\section{Two channels into one complex}

An ozone molecule XYZ, with Y the central atom, forms through an energised complex that has two entrance channels: $a$, X + YZ, and $b$, Z + XY. The complex either decays through one of them or is stabilised by a collision with the bath gas. We write 6 for $^{16}$O and 8 for $^{18}$O, and compare $6+88\to688$ (channel $a$) with the reference reaction $6+66\to666$. Channel $b$ of the complex 688 is $8+68$, with attack at the 8 end.

All isotopologues are taken to share one potential surface without an entrance barrier. The energy $E$ is measured from a separated atom and a diatom at its potential minimum, so the threshold $E_c$ of channel $c$ is the zero-point energy of its diatom. We assume RRKM kinetics: a complex with energy $E$ and angular momentum $J$ decays through channel $c$ at the rate $N_c/h\rho$, where $N_c$ counts the open states of the transition state and $\rho$ is the density of active states of the complex. For thermal reactants, with $\beta=1/k_BT$, detailed balance gives an inflow $\lambda_cN_ce^{-\beta E}/h$ per unit energy and volume, where
\begin{equation}
\lambda_a=\frac{[\mathrm X][\mathrm{YZ}]}{Q_a},\qquad \lambda_b=\frac{[\mathrm Z][\mathrm{XY}]}{Q_b}.
\end{equation}
Here $Q_c$ is the partition function per unit volume of the pair in its centre-of-mass frame. Let collisions stabilise the complex at the frequency $\omega(E)$. In the steady state the stabilised fraction of the inflow is $\omega/[\omega+(N_a+N_b)/h\rho]$, and ozone forms at the rate
\begin{equation}\label{P}
P=\frac1h\sum_J\int\frac{(\lambda_aN_a+\lambda_bN_b)\,\Omega}{N_a+N_b+\Omega}\,e^{-\beta E}\,dE,\qquad \Omega=h\rho\omega .
\end{equation}
The integral covers the energies at which a channel is open. The rate constants $k_a$ and $k_b$ are the coefficients of $[\mathrm X][\mathrm{YZ}]$ and $[\mathrm Z][\mathrm{XY}]$.

\paragraph{Predict.} At low pressure $\Omega\to0$. Does doubling both $N_a$ and $N_b$ then change the rate?

It does not, because inflow and decay double together. What survives is a branching fraction:
\begin{equation}\label{low}
k_c=\frac1{Q_c}\sum_J\int\omega\rho\,Y_c\,e^{-\beta E}\,dE,\qquad Y_c=\frac{N_c}{N_a+N_b}.
\end{equation}
Now let the exchange X + YZ $\rightleftharpoons$ Z + XY be in equilibrium. The law of mass action reads $\lambda_a=\lambda_b=\lambda$, and $Y_a+Y_b=1$ gives
\begin{equation}\label{cancel}
P=\lambda\sum_J\int\omega\rho\,e^{-\beta E}\,dE .
\end{equation}
This is the cancellation of the Gao--Marcus theory: the partitioning drops out of the total, whatever the form of $N_a$ and $N_b$ above threshold.

\section{A model and its dimensionless groups}

Four premises turn these integrals into functions of a few variables.

First, each diatom $j=66,68,88$ is a classical rigid rotor and a quantum harmonic oscillator with frequency $\nu_j\propto\mu_j^{-1/2}$, where $\mu_j$ is its reduced mass. Put $u_j=\beta h\nu_j$, and let $\mu_t$ be the reduced mass of the atom--diatom pair. Translation contributes a factor $\mu_t^{3/2}$ to $Q$, rotation a factor $\mu_j$, and vibration $f_j/u_j\propto\mu_j^{1/2}f_j$, so that
\begin{equation}
Q=\frac{qGf_j}{\sigma_j},\qquad f_j=\frac{u_j}{2\sinh(u_j/2)},\qquad G\propto(\mu_t\mu_j)^{3/2}.
\end{equation}
The factor $q$ is independent of the isotopes, and the symmetry number $\sigma_j$ is 2 for 66 and 88 and 1 for 68. The product $\mu_t\mu_j$ is the product of the three masses divided by their sum, so $G$ is common to both channels. We set $G=1$ for 666.

Second, all $J$ are lumped together and $\rho$ is independent of energy. It equals $G\rho_0$ for an asymmetric complex and $G\rho_0/2\eta$ for a symmetric one. The 2 is the symmetry number, and $\eta$ expresses the premise that a fraction $1/\eta$ of the states of a symmetric complex is active.

Third, $N_c=G(E-E_c)/B$ above threshold, with one energy $B$ for all channels. A symmetric complex has a single distinct channel with this count.

Fourth, collisions occur at the frequency $\omega_0$ and remove an exponentially distributed energy with mean $E_d$. A collision that carries the complex below its lowest threshold stabilises it, and any other collision is taken to leave it unchanged. With $\epsilon$ the energy above that threshold, $\omega=\omega_0s$ and $s=e^{-\epsilon/E_d}$.

The conditions are $T=300$ K, $m_6=15.995$ amu and $m_8=17.999$ amu. The assumed parameters are $h\nu_{66}=200$ meV, $E_d=60$ meV, $\eta=1.18$, $\rho_0B=100$, and $\omega_0=10$ ns$^{-1}$ at 100 kPa, proportional to the pressure $p$. All numerical results below belong to this model.

For 688, channel $a$ has the lower threshold. The gap and the pressure define two energies,
\begin{equation}
\Delta=\tfrac12h(\nu_{68}-\nu_{88}),\qquad w=h\omega_0\rho_0B,
\end{equation}
with $\Delta=2.91$ meV and $w=4.14$ meV at 100 kPa. Write $(z)_+=\max(z,0)$ and $D=\epsilon+(\epsilon-\Delta)_+$. The two terms of Eq.~\eqref{P} are then proportional to
\begin{equation}\label{I}
I_a=\int_0^\infty\frac{\epsilon\,ws\,e^{-\beta\epsilon}}{D+ws}\,d\epsilon,\qquad
I_b=\int_0^\infty\frac{(\epsilon-\Delta)_+\,ws\,e^{-\beta\epsilon}}{D+ws}\,d\epsilon .
\end{equation}
For a symmetric complex the stabilised fraction is $(ws/2\eta)/(\epsilon+ws/2\eta)$. Its integral $I_0$ is therefore $I_a$ with $\Delta=0$ and with $w$ replaced by $w/\eta$: the factor $\eta$ acts as a reduction of the pressure. With $k_0$ the rate constant of $6+66$,
\begin{equation}
k_a=\frac{2e^{-u_{88}/2}I_a}{hBqf_{88}},\quad k_b=\frac{e^{-u_{88}/2}I_b}{hBqf_{68}},\quad k_0=\frac{2e^{-u_{66}/2}I_0}{hBqf_{66}}.
\end{equation}
We define the relative rates with a factor 2 for channel $b$, which uses one of the two ends of 68:
\begin{equation}\label{R}
R_a=\frac{k_a}{k_0}=M_{88}\frac{I_a}{I_0},\qquad R_b=\frac{2k_b}{k_0}=M_{68}\,e^{\beta\Delta}\frac{I_b}{I_0},
\end{equation}
\begin{equation}\label{M}
M_j=\frac{u_{66}}{u_j}\,\frac{1-e^{-u_j}}{1-e^{-u_{66}}}.
\end{equation}
The mass factors are $M_{88}=1.061$ and $M_{68}=1.029$.

\paragraph{Predict.} The integrals contain four energies, $k_BT$, $E_d$, $\Delta$ and $w$. How many dimensionless groups besides $\eta$ control their ratios, and how many remain at low pressure?

Each integral is an energy squared, so a ratio depends on three groups, such as $\beta\Delta$, $\beta E_d$ and $\beta w$. At low pressure $w$ factors out and the two exponentials merge into one. Define
\begin{equation}
\frac1{\theta_n}=\frac1{k_BT}+\frac n{E_d},\qquad x_n=\frac{\Delta}{\theta_n},
\end{equation}
and abbreviate $\theta=\theta_1$, $x=x_1$. One group remains: the gap $x$, measured against the width $\theta$ of the energy range from which stabilisation occurs. Here $\theta=18.1$ meV and $x=0.161$.

\section{Small and large gap at low pressure}

Let $t=\epsilon/\theta$, and let angle brackets denote the average with weight $e^{-t}$. As $w\to0$, $I_c\simeq w\theta\langle Y_c\rangle$ and $I_0\simeq w\theta/2\eta$. For $t<x$ channel $b$ is closed and $Y_a-Y_b=1$; for $t>x$ the difference is $x/(2t-x)$. The substitution $v=t-x/2$ in the second range gives
\begin{equation}\label{A}
A(x)=\langle Y_a-Y_b\rangle=1-e^{-x}+\frac x2\,e^{-x/2}E_1(x/2),
\end{equation}
where $E_1(z)=\int_z^\infty e^{-v}\,dv/v$. Since $2\langle Y_a\rangle=1+A$ and $2\langle Y_b\rangle=1-A$,
\begin{equation}\label{Rlow}
R_a=\eta M_{88}(1+A),\qquad R_b=\eta M_{68}\,e^{\beta\Delta}(1-A).
\end{equation}
In the setting $A=0.299$, so $R_a=1.63$ and $R_b=0.953$. The two routes to the same molecule lie on opposite sides of the reference.

\paragraph{Predict.} Is $A$ proportional to $x$ when $x$ is small?

The range below the upper threshold contributes $1-e^{-x}\simeq x$. Above it, the difference $Y_a-Y_b$ falls as $x/2t$, and integration from $t\sim x$ to $t\sim1$ produces a logarithm. With Euler's constant $\gamma$, the series $E_1(z)=-\gamma-\ln z+z+O(z^2)$ yields
\begin{equation}\label{small}
A=\frac x2(L+2)-\frac{x^2}4(L+1)+O(x^3\ln x),\qquad L=\ln\frac2x-\gamma .
\end{equation}
The slope at $x=0$ is thus infinite. In the setting the first term gives 0.317 and the two terms give 0.298. The logarithm persists for any power law $N_c\propto(E-E_c)^\kappa$ with $\kappa>0$, since the tail is then $\kappa x/2t$.

\paragraph{Predict.} For large $x$, does the share of channel $b$ fall as $e^{-x}$, or faster?

It falls faster, because channel $b$ opens with no states while channel $a$ already has many. Putting $t=x+v$ and expanding the denominator,
\begin{equation}
\langle Y_b\rangle=e^{-x}\int_0^\infty\frac{v\,e^{-v}}{x+2v}\,dv=\frac{e^{-x}}x\left[1-\frac4x+O(x^{-2})\right].
\end{equation}
Hence $A\to1$, and partitioning can at most double $R_a$. At each $t$ the difference $Y_a-Y_b$ is nondecreasing in $x$, so $A$ rises monotonically between the two regimes. We place the crossover at $A=1/2$, which Eq.~\eqref{A} locates at $x=0.361$. The setting lies on the small-gap side.

\section{Temperature, collision energy and mass}

\paragraph{Predict.} Does heating remove the partitioning effect?

It does not, because $x=\Delta/k_BT+\Delta/E_d$ has a floor. For strong collisions, $E_d\gg k_BT$, the width is $\theta\simeq k_BT(1-k_BT/E_d)$. For weak collisions, $E_d\ll k_BT$, it is $\theta\simeq E_d(1-E_d/k_BT)$. The regimes meet at $T=E_d/k_B=696$ K. Cooling brings $x$ to the crossover $A=1/2$ at 108 K.

The mass factor has its own crossover at $u_{66}=1$, or 2321 K. Expanding Eq.~\eqref{M} on either side gives
\begin{equation}
M_j\simeq\frac{\nu_{66}}{\nu_j}\left(1-e^{-u_j}+e^{-u_{66}}\right)\quad(u_j\gg1),\qquad
M_j\simeq1+\frac{u_{66}-u_j}2\quad(u_{66}\ll1).
\end{equation}
With the four premises retained and the low-pressure limit taken first, $R_a$ tends to $2\eta\nu_{66}/\nu_{88}=2.50$ as $T\to0$ and to $\eta[1+A(\Delta/E_d)]=1.32$ as $T\to\infty$.

For the scaling with mass, put $d=m_8/m_6-1=0.125$. Then $\nu_{88}/\nu_{66}=(1+d)^{-1/2}$ and $\nu_{68}^2=(\nu_{66}^2+\nu_{88}^2)/2$, so that
\begin{equation}
\Delta=\frac{h\nu_{66}}8\,d\left[1-\frac58d+O(d^2)\right].
\end{equation}
The three factors of $R_a$ in Eq.~\eqref{Rlow} now scale differently. The mass factor departs from 1 as $d$, the partitioning factor as $d\ln(1/d)$, and $\eta$ does not depend on $d$. If $d\to0$ while the isotopes stay distinguishable, $R_a\to\eta$. Partitioning overtakes $\eta$ where $A=\eta-1$, at $x=0.0800$. The setting lies above this value, so $1+A$ is the largest of its three factors.

\section{The enrichment under exchange equilibrium}

\paragraph{Predict.} Which of the three factors survive when both channels feed 688 and exchange is in equilibrium?

With $\lambda_a=\lambda_b$ the two integrals add with equal weights:
\begin{equation}\label{Phi}
\frac{P_{688}}{P_{666}}=2\,\frac{[88]}{[66]}\,M_{88}\Phi,\qquad \Phi=\frac{I_a+I_b}{2I_0}.
\end{equation}
At low pressure $\Phi=\eta[(1+A)+(1-A)]/2=\eta$, which is Eq.~\eqref{cancel} for the model. The mass factor and $\eta$ survive, and $A$ is gone.

An enrichment needs a reference composition, for which we take $r=[68]/2[66]$. The condition $\lambda_a=\lambda_b$, applied to the complexes 668 and 688, gives
\begin{equation}
\frac{[8]}{[6]}=r\,\frac{f_{66}}{f_{68}},\qquad \frac{[88]}{[66]}=Cr^2,\qquad C=\frac{f_{66}f_{88}}{f_{68}^2}=1.0016.
\end{equation}
A random distribution of isotopes would produce 688 and the symmetric isomer 868 in the proportions $2r^2$ and $r^2$ to 666. Let $F$ be the formation ratio divided by its random value. The isomer 868 forms from $8+68$ with the rate constant $M_{68}k_0/2$, since its integral is $I_0$. Therefore
\begin{equation}\label{F}
F_{688}=CM_{88}\Phi,\qquad F_{868}=\frac{f_{66}}{f_{68}}M_{68},\qquad F=\frac{2F_{688}+F_{868}}3,
\end{equation}
where the last expression counts both isomers.

At low pressure $F_{688}=1.253$ and $F_{868}=0.949$, and the enrichment $F-1$ is 15.2\%. The factors $C$, $M_j$ and $f_j$ are analytic in $d$, so the term $d\ln(1/d)$ has cancelled and
\begin{equation}
F-1=\tfrac23(\eta-1)+O(d).
\end{equation}
The mass-independent term is 12\%, the larger part of the enrichment. The remainder arises from the mass-dependent factors in Eq.~\eqref{F}.

\section{Pressure}

In this section $\lambda_a=\lambda_b$ is imposed at every pressure.

\paragraph{Predict.} The sum $I_a+I_b$ contains no branching fraction at any $w$. Is it therefore independent of $\Delta$?

It is not, because $\Delta$ enters the total decay rate through $D$. The identity $Dws/(D+ws)=ws-w^2s^2/(D+ws)$ gives
\begin{equation}
I_a+I_b=w\theta-w^2\Lambda,\qquad \Lambda=\int_0^\infty\frac{e^{-\epsilon/\theta_2}}{D+ws}\,d\epsilon .
\end{equation}
For $w\ll\Delta$ and $w\ll\theta_2$, the term $ws$ cuts off the divergence at $\epsilon\sim w$, where $s\simeq1$. The range $\epsilon<\Delta$ contributes $E_1(w/\theta_2)-E_1(x_2)$, and the range $\epsilon>\Delta$ is integrated as for Eq.~\eqref{A}:
\begin{equation}
\Lambda\simeq\ln\frac{\theta_2}w-\gamma-E_1(x_2)+\tfrac12e^{-x_2/2}E_1(x_2/2).
\end{equation}
For the reference, the same steps with denominator $2\epsilon+ws/\eta$ give $2I_0=w\theta/\eta-(w/\eta)^2\Lambda_0$, with $\Lambda_0\simeq\frac12[\ln(2\eta\theta_2/w)-\gamma]$. Hence
\begin{equation}\label{fall}
\Phi\simeq\eta\left[1-\frac w\theta\left(\Lambda-\frac{\Lambda_0}\eta\right)\right].
\end{equation}
The leading correction is of order $p\ln(1/p)$. At $p=0.001$ MPa, Eq.~\eqref{fall} lowers $\Phi$ by 0.520\%, and numerical integration of Eq.~\eqref{I} lowers it by 0.528\%.

The coefficient of $\ln(1/w)$ in $\Lambda-\Lambda_0/\eta$ is $1-1/2\eta=0.576$, because near threshold 688 has a single open exit. For $\Delta\ll w\ll\theta_2$ the cutoff lies where both exits are open, $D\simeq2\epsilon$, and the coefficient becomes $(1-1/\eta)/2=0.0763$. The first pressure crossover is thus $w=\Delta$, at 70.3 kPa.

\paragraph{Predict.} At high pressure the stabilised fraction tends to 1. What becomes of $\eta$?

It disappears together with $\rho$. As $w\to\infty$, both $I_a$ and $I_0$ tend to $(k_BT)^2$, and $I_b$ tends to $(k_BT)^2e^{-\beta\Delta}$. Therefore
\begin{equation}
R_a\to M_{88},\qquad R_b\to M_{68},\qquad \Phi\to\tfrac12\left(1+e^{-\beta\Delta}\right).
\end{equation}
The gap has left the single-channel ratios and appears in the sum, the reverse of the low-pressure result.

For the approach to this limit, write the stabilised fraction as $1-D/(D+ws)$. The deficit of $I_a$ is asymptotically $w^{-1}\int_0^\infty\epsilon De^{-\epsilon/\theta_{-1}}d\epsilon$. This integral converges for $E_d>k_BT$, as in the setting, and equals $\theta_{-1}^3[2+(2+x_{-1})e^{-x_{-1}}]$. The deficit of $I_0$ is $4\eta\theta_{-1}^3/w$, so
\begin{equation}
\frac{R_a}{M_{88}}=1+\frac{\theta_{-1}^3}{w(k_BT)^2}\left[4\eta-2-(2+x_{-1})e^{-x_{-1}}\right]+o(1/w).
\end{equation}
The second pressure crossover lies where the two asymptotes of $I_0$ meet, at $w=2\eta(k_BT)^2/\theta$, or 2.11 MPa. The table follows Eqs.~\eqref{R}, \eqref{Phi} and \eqref{F} through both crossovers by numerical integration.

The single-channel ratios $R_a$ and $R_b$ are compared in the figure with the exchange-equilibrium factors $\Phi$ and $F$ as the pressure varies, at $T=300$ K, $\Delta=2.91$ meV and $\eta=1.18$, with the two crossovers marked. At low pressure partitioning holds $R_a$ and $R_b$ far apart, at 1.63 and 0.953, while it cancels from $\Phi$, which tends to $\eta$. With rising pressure the two ratios approach their mass factors, $\Phi$ falls below 1 towards 0.947, and the enrichment $F-1$ is lost.

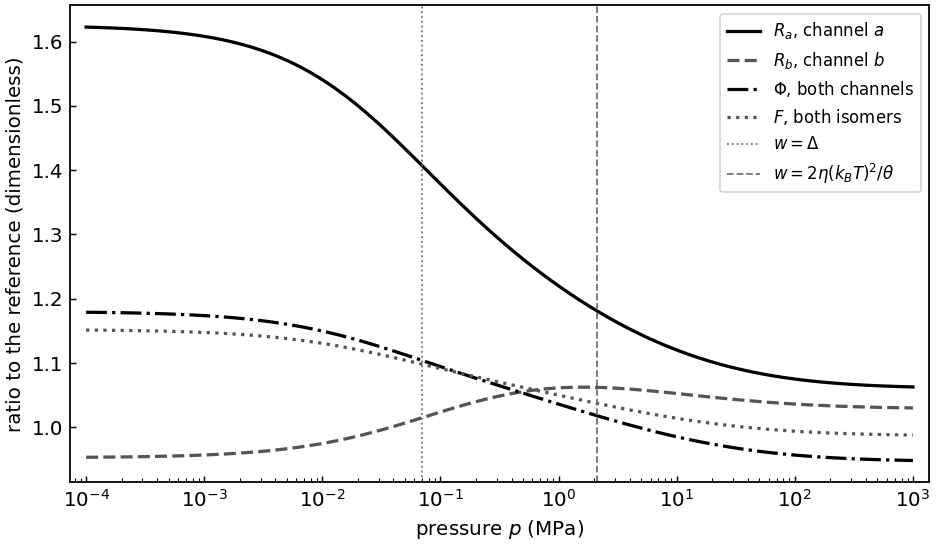

\begin{center}
\begin{tabular}{ccccc}
$p$ (MPa) & $R_a$ & $R_b$ & $\Phi$ & $F$\\
\hline
$\to0$ & 1.625 & 0.953 & 1.180 & 1.152\\
0.001 & 1.608 & 0.957 & 1.174 & 1.148\\
0.1 & 1.379 & 1.024 & 1.095 & 1.091\\
10 & 1.120 & 1.053 & 0.985 & 1.014\\
$\to\infty$ & 1.061 & 1.029 & 0.947 & 0.987
\end{tabular}
\end{center}

\section{How fast must exchange be?}

\paragraph{Predict.} If $\lambda_b=(1+\xi)\lambda_a$, at what order in $\xi$ does the partitioning return?

It returns at first order. At fixed $\lambda_a$ the total is proportional to $I_a+(1+\xi)I_b$, which at low pressure is $w\theta[1+\xi(1-A)/2]$.

To find a scale for $\xi$, suppose that the pair $b$ is supplied by exchange from $a$ and removed by exchange or stabilisation through the same complex, with no other source or sink. The inflow through one channel leaves through the other, $c$, with probability $N_c/(N_a+N_b+\Omega)$. In the units of Eq.~\eqref{I} the net exchange rate is then $(\lambda_a-\lambda_b)K$, with
\begin{equation}
K=\int_\Delta^\infty\frac{\epsilon(\epsilon-\Delta)}{D+ws}\,e^{-\beta\epsilon}\,d\epsilon .
\end{equation}
Equating this rate to $\lambda_bI_b$ gives $\xi=-I_b/(K+I_b)$. As $w\to0$, $I_b$ vanishes while $K$ tends to a finite limit. Using $4\epsilon(\epsilon-\Delta)=D^2-\Delta^2$ for $\epsilon>\Delta$, that limit is
\begin{equation}
K_0=\frac{(k_BT)^2}4(2+\beta\Delta)e^{-\beta\Delta}-\frac{\Delta^2}8e^{-\beta\Delta/2}E_1(\beta\Delta/2).
\end{equation}
Thus $\xi\simeq-w/w_x$, with $w_x=2K_0/[\theta(1-A)]$, and the exchange crossover $w=w_x$ lies at 1.19 MPa. At high pressure $K\to0$ and $\xi\to-1$, so this supply no longer maintains equilibrium.

At 0.001 MPa incomplete exchange lowers the formation rate of 688 by 0.0293\%, less than the correction of Eq.~\eqref{fall}. Both corrections vanish as $p\to0$. Within the model, lowering the pressure therefore secures both premises of Eq.~\eqref{cancel}, and the single-channel ratio $R_a=1.63$ coexists with the much closer to unity enrichment factor $F_{688}=1.25$ of the same molecule.